# Peak crosstalk on a resistively held victim wordline

A DRAM row is selected by raising its wordline, the aggressor. A neighbouring unselected wordline, the victim, is coupled to it by a capacitance and held at its off level through a resistance. The problems below derive how far the victim is lifted.

**Model and conventions**

- The victim is a single node. Its voltage $v$ is measured from the off level, and $v=0$ for $t\le 0$.
- $C_c$ is the capacitance from victim to aggressor. $C_g$ is the capacitance from victim to all conductors at fixed potential. The sum is $C_\Sigma=C_c+C_g$.
- $R$ is a constant resistance from the victim to the off level.
- The aggressor voltage $V_a(t)$ is imposed. It rises linearly from 0 to $V_{PP}$ between $t=0$ and $t=t_r$, then stays at $V_{PP}$.
- All of $R$, $C_c$, $C_g$, $V_{PP}$ and $t_r$ are positive.

## Problem 1: The node equation

Find the differential equation for $v(t)$, and identify its time constant.

**Pause and predict.** When the aggressor stands still, through which capacitance does $R$ have to discharge the victim: $C_g$ or $C_\Sigma$?

### Solution

The current entering the victim through $C_c$ is $C_c\,d(V_a-v)/dt$. The current leaving it is $C_g\,dv/dt$ through $C_g$ plus $v/R$ through the resistor. Charge conservation equates the two:

$$C_c\left(\frac{dV_a}{dt}-\frac{dv}{dt}\right)=C_g\frac{dv}{dt}+\frac{v}{R}.$$

Collecting the terms in $v$ gives

$$C_\Sigma\frac{dv}{dt}+\frac{v}{R}=C_c\frac{dV_a}{dt}.$$

With $dV_a/dt=0$ the solution is proportional to $e^{-t/\tau}$, where

$$\tau=RC_\Sigma=R(C_c+C_g).$$

The answer to the prediction is $C_\Sigma$: an aggressor at constant voltage acts on changes of $v$ as a fixed potential does.

## Problem 2: One small step at a time

Solve the node equation for a general aggressor waveform that starts to move at $t=0$ with finite slope.

**Pause and predict.** Suppose the aggressor rises by a small amount $dV_a$ at time $s$. What fraction of it reaches the victim at once, and what fraction of that is left at a later time $t$?

### Solution

Divide the node equation by $C_\Sigma$ and multiply it by $e^{t/\tau}$. The left side becomes a total derivative:

$$\frac{d}{dt}\left(v\,e^{t/\tau}\right)=\frac{C_c}{C_\Sigma}\frac{dV_a}{dt}\,e^{t/\tau}.$$

Integrating from 0 to $t$ with $v(0)=0$ yields

$$v(t)=\frac{C_c}{C_\Sigma}\int_0^t \frac{dV_a}{ds}\,e^{-(t-s)/\tau}\,ds.$$

The integral answers the prediction. Each increment $dV_a$ arrives multiplied by the divider ratio $C_c/C_\Sigma$, and the resistor then leaves the fraction $e^{-(t-s)/\tau}$ of it. The victim voltage is the sum of what remains of all the increments.

## Problem 3: The ramp and its peak

Insert the linear ramp. Find $v(t)$ during and after it, and from these the peak $V_x$.

**Pause and predict.** Does the maximum come before the ramp ends, at its end, or later? Decide from the sign of $dv/dt$ you expect on each side of $t_r$.

### Solution

*During the ramp*, $dV_a/ds=V_{PP}/t_r$ is constant and leaves the integral:

$$v(t)=\frac{C_c}{C_\Sigma}\frac{V_{PP}}{t_r}\,\tau\left(1-e^{-t/\tau}\right).$$

Since $C_c\tau/C_\Sigma=RC_c$,

$$v(t)=V_{PP}\frac{RC_c}{t_r}\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_r.$$

*After the ramp*, no increments are added, and the voltage reached at $t_r$ decays:

$$v(t)=v(t_r)\,e^{-(t-t_r)/\tau},\qquad t\ge t_r.$$

The first expression rises throughout its interval and the second falls throughout its own. The maximum therefore lies at $t=t_r$:

$$\boxed{V_x=V_{PP}\,\frac{RC_c}{t_r}\left[1-\exp\left(-\frac{t_r}{R(C_c+C_g)}\right)\right]}$$

## Problem 4: Two limits and two bounds

Show that $V_x$ connects the capacitive divider to the slope estimate $RC_c\,dV_a/dt$. Show also that it lies below both.

**Pause and predict.** A larger $C_g$ weakens the divider, but it also slows the discharge through $R$. Which effect wins at the peak?

### Solution

Let $x=t_r/\tau$ be the ramp duration in units of the time constant. Then $RC_c/t_r=(C_c/C_\Sigma)/x$, and the peak becomes

$$V_x=V_{PP}\frac{C_c}{C_\Sigma}\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xy}\,dy.$$

The integral is the mean surviving fraction of the increments at the end of the ramp.

**Fast ramp or weak hold, $x\to0$.** The integrand tends to 1, so $f\to1$ and

$$V_x\to V_{PP}\frac{C_c}{C_c+C_g}.$$

This is the capacitive divider: the resistor has no time to remove charge.

**Slow ramp or strong hold, $x\to\infty$.** Here $xf(x)=1-e^{-x}\to1$, so the ratio of $V_x$ to the slope estimate tends to 1:

$$V_x\simeq RC_c\frac{V_{PP}}{t_r}.$$

In this limit the resistor carries the whole coupling current $C_cV_{PP}/t_r$.

**Bounds.** For every $x>0$ the integrand is below 1 when $y>0$, which gives $f<1$. Also $1-e^{-x}<1$, which gives $f<1/x$. Hence

$$V_x<V_{PP}\frac{C_c}{C_\Sigma}\qquad\text{and}\qquad V_x<V_{PP}\frac{RC_c}{t_r}.$$

**Trends.** The integrand falls as $x$ grows, so $f$ decreases with $x$. At fixed capacitances, a larger $R$ lowers $x$ and raises the peak, while a longer $t_r$ raises $x$ and lowers it.

For the prediction, look at the boxed formula: $C_g$ appears there in the exponent alone. Raising $C_g$ brings the exponential closer to 1 and reduces the bracket. The weaker divider wins, and the peak falls.

## Problem 5: What a slower ramp leaves unchanged

Find the area $A=\int_0^\infty v\,dt$ under the disturbance, and the width $w$ of a rectangle with height $V_x$ and the same area.

**Pause and predict.** Problem 4 showed that a longer ramp lowers the peak. Does it lower the area too?

### Solution

Integrate the node equation from 0 to $\infty$. The victim starts at $v=0$ and returns to it, so the term with $dv/dt$ contributes nothing. The aggressor rises by $V_{PP}$ in total. What remains is

$$\frac{1}{R}\int_0^\infty v\,dt=C_cV_{PP},\qquad\text{so}\qquad A=RC_cV_{PP}.$$

The area contains neither $t_r$ nor $C_g$. A slower ramp spreads the same area over a longer time. Division by the peak gives

$$w=\frac{A}{V_x}=\frac{t_r}{1-e^{-t_r/\tau}}.$$

The denominator is below 1, so $w$ exceeds $t_r$.

## Problem 6: A fast wordline rise

An aggressor wordline rises by $V_{PP}=$ 3 V in $t_r=$ 1 ns. For a model victim, take the assumed values $R=$ 10000 Ω, $C_c=$ 20 fF and $C_g=$ 60 fF.

1. Find the peak disturbance and its equivalent width.
2. The peak is now required not to exceed 0.2 V. Find the largest permitted hold resistance, with the capacitances and the ramp unchanged.

**Pause and predict.** Compute $\tau$ first and compare it with $t_r$. Would you trust the divider, the slope estimate, or neither?

### Solution to part 1

The time constant is $\tau=RC_\Sigma=$ 0.800 ns, so $x=t_r/\tau=$ 1.25. The two bounds and the peak are:

| Quantity | Expression | Value (V) |
|---|---|---|
| Capacitive divider | $V_{PP}C_c/C_\Sigma$ | 0.750 |
| Slope estimate | $V_{PP}RC_c/t_r$ | 0.600 |
| Peak $V_x$ | slope estimate times $1-e^{-x}$ | 0.428 |

The divider is too large by a factor of 1.75, and the slope estimate by a factor of 1.40. For this model victim the full formula is needed, because the ramp and the discharge take comparable times.

The area is $A=$ 0.600 V ns, and the equivalent width is $w=$ 1.40 ns.

**Pause and predict.** To bring the peak down to the limit, should $R$ be reduced by the same factor as the peak, or by a larger one?

### Solution to part 2

Let $V_b$ be the permitted peak, and define its ratio to the divider value:

$$q=\frac{V_b}{V_{PP}\,C_c/C_\Sigma}.$$

Here $q=$ 0.267. The condition $V_x=V_b$ reads $f(x)=q$, or

$$1-e^{-x}=qx.$$

Because $f$ decreases continuously from 1 towards 0, there is one positive solution for $0<q<1$. To isolate it, set $x=1/q+\eta$. Then $1-qx=-q\eta$, and the condition becomes

$$e^{-1/q}e^{-\eta}=-q\eta,\qquad\text{so}\qquad \eta e^{\eta}=-\frac{e^{-1/q}}{q}.$$

This is the defining equation of the Lambert function $W$. One of its two real solutions is $\eta=-1/q$, which means $x=0$ and is discarded. It lies below $-1$ and so belongs to the lower branch. The positive solution for $x$ comes from the principal branch $W_0$:

$$x_b=\frac1q+W_0\left(-\frac{e^{-1/q}}{q}\right),\qquad R_{\max}=\frac{t_r}{x_bC_\Sigma}.$$

The numbers are $x_b=$ 3.65 and $R_{\max}=$ 3420 Ω. Since $V_x$ rises with $R$, every smaller hold resistance also meets the limit.

The peak had to fall by a factor of 2.14, and the resistance by a factor of 2.92. The larger reduction in $R$ follows from the boxed formula: as $R$ falls, the bracket grows and offsets part of the gain.

The plot below shows the peak $V_x$ and its two bounds against the hold resistance, with $V_{PP}=$ 3 V, $t_r=$ 1 ns, $C_c=$ 20 fF and $C_g=$ 60 fF held fixed. The peak follows the slope estimate at small $R$ and bends over towards the capacitive divider at large $R$. It crosses the permitted 0.2 V at $R_{\max}$, where it is still close to the slope estimate.

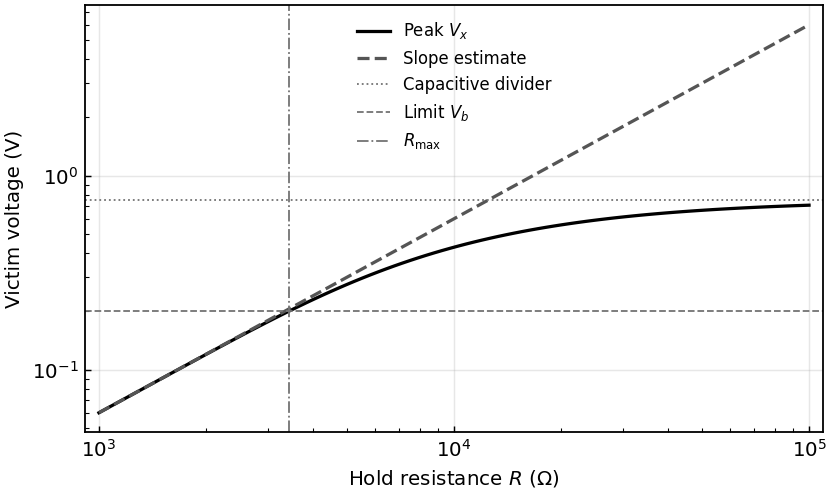

The slope bound supplies a quick check. Setting $V_{PP}RC_c/t_r=V_b$ gives

$$R_s=\frac{V_bt_r}{V_{PP}C_c},$$

which is 3330 Ω. The true peak lies below the slope estimate, so a victim held through $R_s$ meets the limit with some margin, and $R_s<R_{\max}$ as found.